\section{Indirect coupling of two nuclear spins through conduction electrons}

\subsection{Premises and result}

Two nuclei, isotopes of one element, sit at $\mathbf R_1$ and $\mathbf R_2$ with $R=|\mathbf R_1-\mathbf R_2|>0$. Their spins $\mathbf I_1,\mathbf I_2$ and the electron spin $\mathbf s=\boldsymbol\sigma/2$ are dimensionless. The electrons are independent, at zero temperature, with energies $\varepsilon_k=\hbar^2k^2/2m$ filled up to $k_F$ for both spin directions. The contact coupling is
\begin{equation}
H'=\sum_{i=1,2}a_i\,\mathbf I_i\cdot\mathbf s\,\delta(\mathbf r-\mathbf R_i),
\label{eq:contact}
\end{equation}
where $a_i$ has the dimension energy times volume. Unlike isotopes have their own constants $a_1$ and $a_2$. To second order in $H'$, and with each pair counted once, the part of the energy that depends on both spins is
\begin{equation}
H_{12}=J\,\mathbf I_1\cdot\mathbf I_2,\qquad
J=\frac{a_1a_2\,m k_F^4}{2\pi^3\hbar^2}\,F(2k_FR),\qquad
F(x)=\frac{x\cos x-\sin x}{x^4}.
\label{eq:metal}
\end{equation}
For $a_1=a_2=a$ the prefactor contains $a^2$. Since $F(x)=\cos x/x^3-\sin x/x^4$, the leading term at large $R$ is
\begin{equation}
J\simeq\frac{a_1a_2\,m k_F}{16\pi^3\hbar^2}\,\frac{\cos(2k_FR)}{R^3}.
\label{eq:tail}
\end{equation}

The effect of a gap is derived in a two-band model. A full valence band and an empty conduction band have the energies
\begin{equation}
\varepsilon^v_k=-\frac{E_g}{2}-\frac{\hbar^2k^2}{2m},\qquad
\varepsilon^c_k=\frac{E_g}{2}+\frac{\hbar^2k^2}{2m},
\label{eq:bands}
\end{equation}
and the contact operator (\ref{eq:contact}) is multiplied by the band matrix $\tau_x$, which exchanges $c$ and $v$ with unit amplitude. With $\kappa=\sqrt{2mE_g}/\hbar$ and the modified Bessel function $K_2$, the coupling becomes
\begin{equation}
J_g=-\frac{a_1a_2\,m\kappa^2}{8\pi^3\hbar^2R^2}\,K_2(\sqrt2\,\kappa R).
\label{eq:gap}
\end{equation}
The asymptotic form $K_2(z)\simeq\sqrt{\pi/2z}\,e^{-z}$ turns this into
\begin{equation}
J_g\simeq-\frac{a_1a_2\,m\kappa^2}{8\pi^3\hbar^2R^2}
\sqrt{\frac{\pi}{2\sqrt2\,\kappa R}}\;e^{-\sqrt2\,\kappa R}.
\label{eq:gaptail}
\end{equation}
The $R^{-3}$ tail of the metal is thus replaced by exponential decay with the length $1/(\sqrt2\,\kappa)$.

\subsection{First derivation: sum over excited states}

\paragraph{Metal.} In a box of volume $V$ with plane waves, the matrix elements of the delta function are $\langle\mathbf k|\delta(\mathbf r-\mathbf R_i)|\mathbf k'\rangle=e^{-i(\mathbf k-\mathbf k')\cdot\mathbf R_i}/V$. Second-order perturbation theory lifts an electron from an occupied state $\mathbf k$ to an empty state $\mathbf k'$ and back. Terms with both factors on one nucleus do not depend on $R$ and are dropped. The two orders of the mixed terms give $2\cos[(\mathbf k-\mathbf k')\cdot\mathbf R]$, with $\mathbf R=\mathbf R_1-\mathbf R_2$. The sum over electron spins gives
\begin{equation}
\sum_{\alpha\beta}I_{1\alpha}I_{2\beta}\,\mathrm{tr}(s_\alpha s_\beta)=\tfrac12\,\mathbf I_1\cdot\mathbf I_2 .
\label{eq:trace}
\end{equation}
For $V\to\infty$ the coupling is therefore
\begin{equation}
J=-a_1a_2\int_{k<k_F}\!\frac{d^3k}{(2\pi)^3}\int_{k'>k_F}\!\frac{d^3k'}{(2\pi)^3}\,
\frac{\cos[(\mathbf k-\mathbf k')\cdot\mathbf R]}{\varepsilon_{k'}-\varepsilon_k}.
\label{eq:sum}
\end{equation}

The restriction on $k'$ can be removed. Cut out the region $|\varepsilon_{k'}-\varepsilon_k|<\eta$ and add the pairs with both wavevectors below $k_F$. Their numerator is even and their denominator odd under $\mathbf k\leftrightarrow\mathbf k'$, so they sum to zero for each $\eta$. The limit $\eta\to0$ leaves a principal value. The angular integrals replace the cosine by $\sin(kR)\sin(k'R)/(kk'R^2)$, and
\begin{equation}
J=-\frac{a_1a_2}{4\pi^4R^2}\,\frac{2m}{\hbar^2}
\int_0^{k_F}\!dk\,k\sin(kR)\;
\mathrm P\!\!\int_0^\infty\!dk'\,\frac{k'\sin(k'R)}{k'^2-k^2}.
\label{eq:radial}
\end{equation}
The inner integrand is even in $k'$. The integral is half the imaginary part of the integral of $k'e^{ik'R}/(k'^2-k^2)$ over the whole real axis. Closing the contour in the upper half-plane gives $i\pi$ times the sum of the residues at $k'=\pm k$. These are $e^{\pm ikR}/2$ and add up to $\cos kR$, so the inner integral is $(\pi/2)\cos kR$. What remains is
\begin{equation}
\int_0^{k_F}\!dk\,k\sin(kR)\cos(kR)=\frac{\sin x-x\cos x}{8R^2},\qquad x=2k_FR .
\label{eq:last}
\end{equation}
Insertion gives
\begin{equation}
J=\frac{a_1a_2\,m}{32\pi^3\hbar^2R^4}\,(x\cos x-\sin x),
\label{eq:resA}
\end{equation}
and $R^4=x^4/(16k_F^4)$ turns this into (\ref{eq:metal}).

\paragraph{Gap.} Each excitation now leads from the valence to the conduction band. The spin sum and the two orders are as before, $\mathbf k$ and $\mathbf k'$ both run over all space, and the denominator is $(\hbar^2/2m)(\kappa^2+k^2+k'^2)$. Writing its inverse as an integral over $s$ separates the wavevectors:
\begin{equation}
\frac{1}{\kappa^2+k^2+k'^2}=\int_0^\infty\!ds\,e^{-s(\kappa^2+k^2+k'^2)} .
\label{eq:param}
\end{equation}
Each wavevector then contributes the Gaussian transform $(4\pi s)^{-3/2}e^{-R^2/4s}$, and
\begin{equation}
J_g=-a_1a_2\,\frac{2m}{\hbar^2}\,\frac{1}{64\pi^3}
\int_0^\infty\!\frac{ds}{s^3}\,e^{-\kappa^2s-R^2/2s}.
\label{eq:gapA}
\end{equation}
The integral equals $(4\kappa^2/R^2)K_2(\sqrt2\,\kappa R)$, which yields (\ref{eq:gap}).

\subsection{Second derivation: change in the number of levels}

\paragraph{Energy formula.} The nuclear spins are now fixed vectors, so that the electrons move in a static field $H'$. Let $N(E)$ be the number of one-electron levels below $E$. At chemical potential $\mu$ the grand potential is
\begin{equation}
\Omega=\sum_{\varepsilon_n<\mu}(\varepsilon_n-\mu)=-\int_{-\infty}^{\mu}\!N(E)\,dE .
\label{eq:omega}
\end{equation}
In $\ln\det(E+i0-H)$ each level above $E$ contributes the phase $\pi$ and each level below $E$ the phase zero. With the total number of levels unchanged and $G=(E+i0-H_0)^{-1}$, the change of $N$ is
\begin{equation}
\Delta N(E)=-\frac1\pi\,\mathrm{Im}\,\mathrm{Tr}\ln(1-GH').
\label{eq:deltaN}
\end{equation}
The second-order term of $\Omega$ follows from $\ln(1-y)=-y-y^2/2-\dots$:
\begin{equation}
\Delta\Omega_2=-\frac{1}{2\pi}\,\mathrm{Im}\int_{-\infty}^{\mu}\!dE\,\mathrm{Tr}(GH'GH').
\label{eq:omega2}
\end{equation}
The first-order change of the electron number vanishes because $\mathrm{tr}\,\mathbf s=0$. Hence $\Delta\Omega_2$ at fixed $\mu$ equals the second-order energy at fixed electron number.

\paragraph{Metal.} For the parabolic band the Green function between the nuclei is
\begin{equation}
g(R,E)=\int\!\frac{d^3k}{(2\pi)^3}\,\frac{e^{i\mathbf k\cdot\mathbf R}}{E+i0-\hbar^2k^2/2m}
=-\frac{m}{2\pi\hbar^2R}\,e^{iqR},\qquad q=\frac{\sqrt{2mE}}{\hbar},
\label{eq:green}
\end{equation}
with $\mathrm{Im}\,q>0$ for $E+i0$; the value follows from the residue at $k=q$. The two mixed terms of the trace, each with the spin factor (\ref{eq:trace}), add up to $a_1a_2\,g^2\,\mathbf I_1\cdot\mathbf I_2$. With $dE=\hbar^2q\,dq/m$,
\begin{equation}
J=-\frac{a_1a_2}{2\pi}\,\mathrm{Im}\int_{-\infty}^{\mu}\!g^2\,dE
=-\frac{a_1a_2\,m}{8\pi^3\hbar^2R^2}\,\mathrm{Im}\int_{i\infty}^{k_F}\!q\,e^{2iqR}\,dq .
\label{eq:JB}
\end{equation}
The primitive $e^{2iqR}(1-2iqR)/(4R^2)$ vanishes at $q=i\infty$. At $q=k_F$ its imaginary part is $(\sin x-x\cos x)/(4R^2)$. This reproduces (\ref{eq:resA}) and hence (\ref{eq:metal}).

\paragraph{Gap.} With $\mu=0$ in the gap, the matrix $\tau_x$ pairs the Green function $g_c$ of one band with $g_v$ of the other. The band trace is $2g_cg_v$, so that
\begin{equation}
J_g=-\frac{a_1a_2}{\pi}\,\mathrm{Im}\int_{-\infty}^{0}\!g_c\,g_v\,dE .
\label{eq:gapB}
\end{equation}
The product is analytic in the upper half-plane and decays exponentially on the large arc from the negative real to the positive imaginary axis. The path can therefore be turned onto $E=iw$, $w>0$, where
\begin{equation}
g_cg_v=-\left(\frac{m}{2\pi\hbar^2R}\right)^{2}e^{-R(p_++p_-)},\qquad
p_\pm=\sqrt{\frac{\kappa^2}{2}\pm\frac{2imw}{\hbar^2}} .
\label{eq:product}
\end{equation}
The roots have positive real parts, and their sum is real. Along the new path the integral over $E$ from $i\infty$ to $0$ equals $-i$ times the integral over $w$ from $0$ to $\infty$. Hence
\begin{equation}
J_g=-\frac{a_1a_2\,m^2}{4\pi^3\hbar^4R^2}\int_0^\infty\!dw\,e^{-R(p_++p_-)} .
\label{eq:gapw}
\end{equation}
The substitution $w=(E_g/2)\sinh2u$ gives $p_++p_-=\sqrt2\,\kappa\cosh u$ and $dw=E_g\cosh2u\,du$. The integral becomes
\begin{equation}
E_g\int_0^\infty\!du\,\cosh(2u)\,e^{-\sqrt2\,\kappa R\cosh u}=E_g\,K_2(\sqrt2\,\kappa R),
\label{eq:bessel}
\end{equation}
and $mE_g/\hbar^2=\kappa^2/2$ returns (\ref{eq:gap}).

\subsection{Values for a model pair}

A model metal has the free-electron mass, an assumed $k_F=12$~nm$^{-1}$ and assumed contact constants $a_1=0.10$~meV\,\AA$^3$ and $a_2=0.12$~meV\,\AA$^3$. The gapped model has the same mass and contact constants and an assumed gap $E_g=1.0$~eV. Its decay length $1/(\sqrt2\,\kappa)$ is $0.138$~nm. Equations (\ref{eq:metal}) and (\ref{eq:gap}) give the following couplings as frequencies.

\begin{center}
\begin{tabular}{ccc}
$R$ (nm) & $J/h$ (Hz), metal & $J_g/h$ (Hz), gapped \\
\hline
$0.30$ & $17.0$ & $-8.72$ \\
$0.45$ & $-1.05$ & $-0.872$ \\
$0.60$ & $-1.39$ & $-0.128$
\end{tabular}
\end{center}

For two nuclei of spin $1/2$, $\mathbf I_1\cdot\mathbf I_2$ is $1/4$ in the triplet and $-3/4$ in the singlet. Under $H_{12}$ alone the triplet therefore lies above the singlet by $J$. In the model metal the singlet is lowest at $0.30$~nm and the triplet at $0.45$~nm. In the gapped model $J_g$ is negative at each $R$ when $a_1a_2>0$, because $K_2$ is positive, and the triplet is lowest.

The replacement of the metal's $R^{-3}$ tail by exponential decay is illustrated by plotting both couplings, (\ref{eq:metal}) and (\ref{eq:gap}), multiplied by $R^3/h$, against $R$ for the free-electron mass, $k_F=12$~nm$^{-1}$, $E_g=1.0$~eV, $a_1=0.10$~meV\,\AA$^3$ and $a_2=0.12$~meV\,\AA$^3$. The metal curve keeps oscillating between positive and negative values with nearly constant amplitude, while the gapped curve stays negative and dies out.

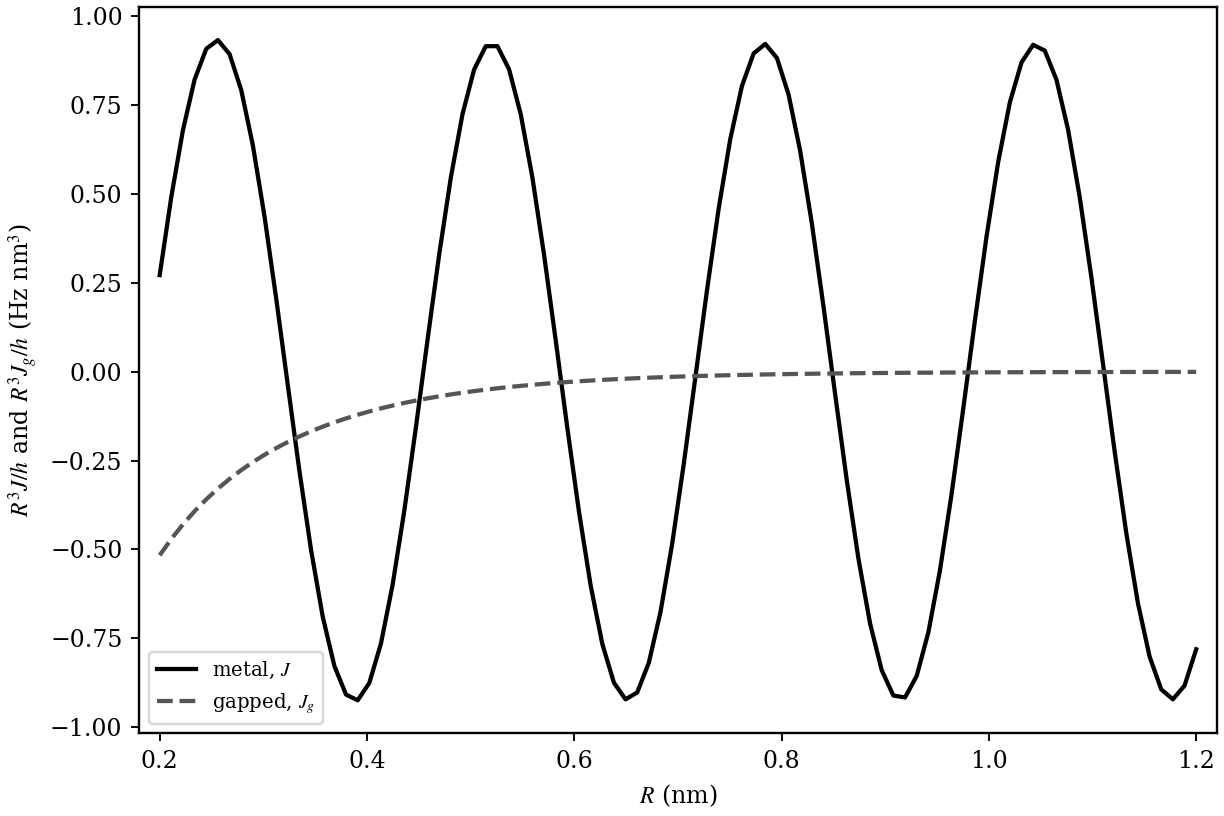

\subsection{What each route assumes}

Both routes assume independent electrons at zero temperature, the stated isotropic bands in infinite volume, a pure contact coupling and second order in $H'$. Both take $R>0$ and understand oscillating integrals at large wavevector as limits with a convergence factor. The exponential law (\ref{eq:gaptail}) is derived for the two-band model (\ref{eq:bands}) with its interband contact coupling.

The first route keeps $\mathbf I_1$ and $\mathbf I_2$ as operators. It assumes that the nuclear levels are degenerate, so that the denominators contain electron energies alone. For the metal it also needs the symmetric cut around $\varepsilon_{k'}=\varepsilon_k$, which makes the added occupied pairs cancel.

The second route assumes fixed nuclear spin vectors and a fixed chemical potential. It needs no sum over excited states, but it does need the expansion of the logarithm and the analytic continuation of the Green functions in energy. Its energy is the expectation value of $J\,\mathbf I_1\cdot\mathbf I_2$ in a product of spin-coherent states whose mean spins are the fixed vectors. Given this bilinear operator form, it determines the same $J$ as the first route.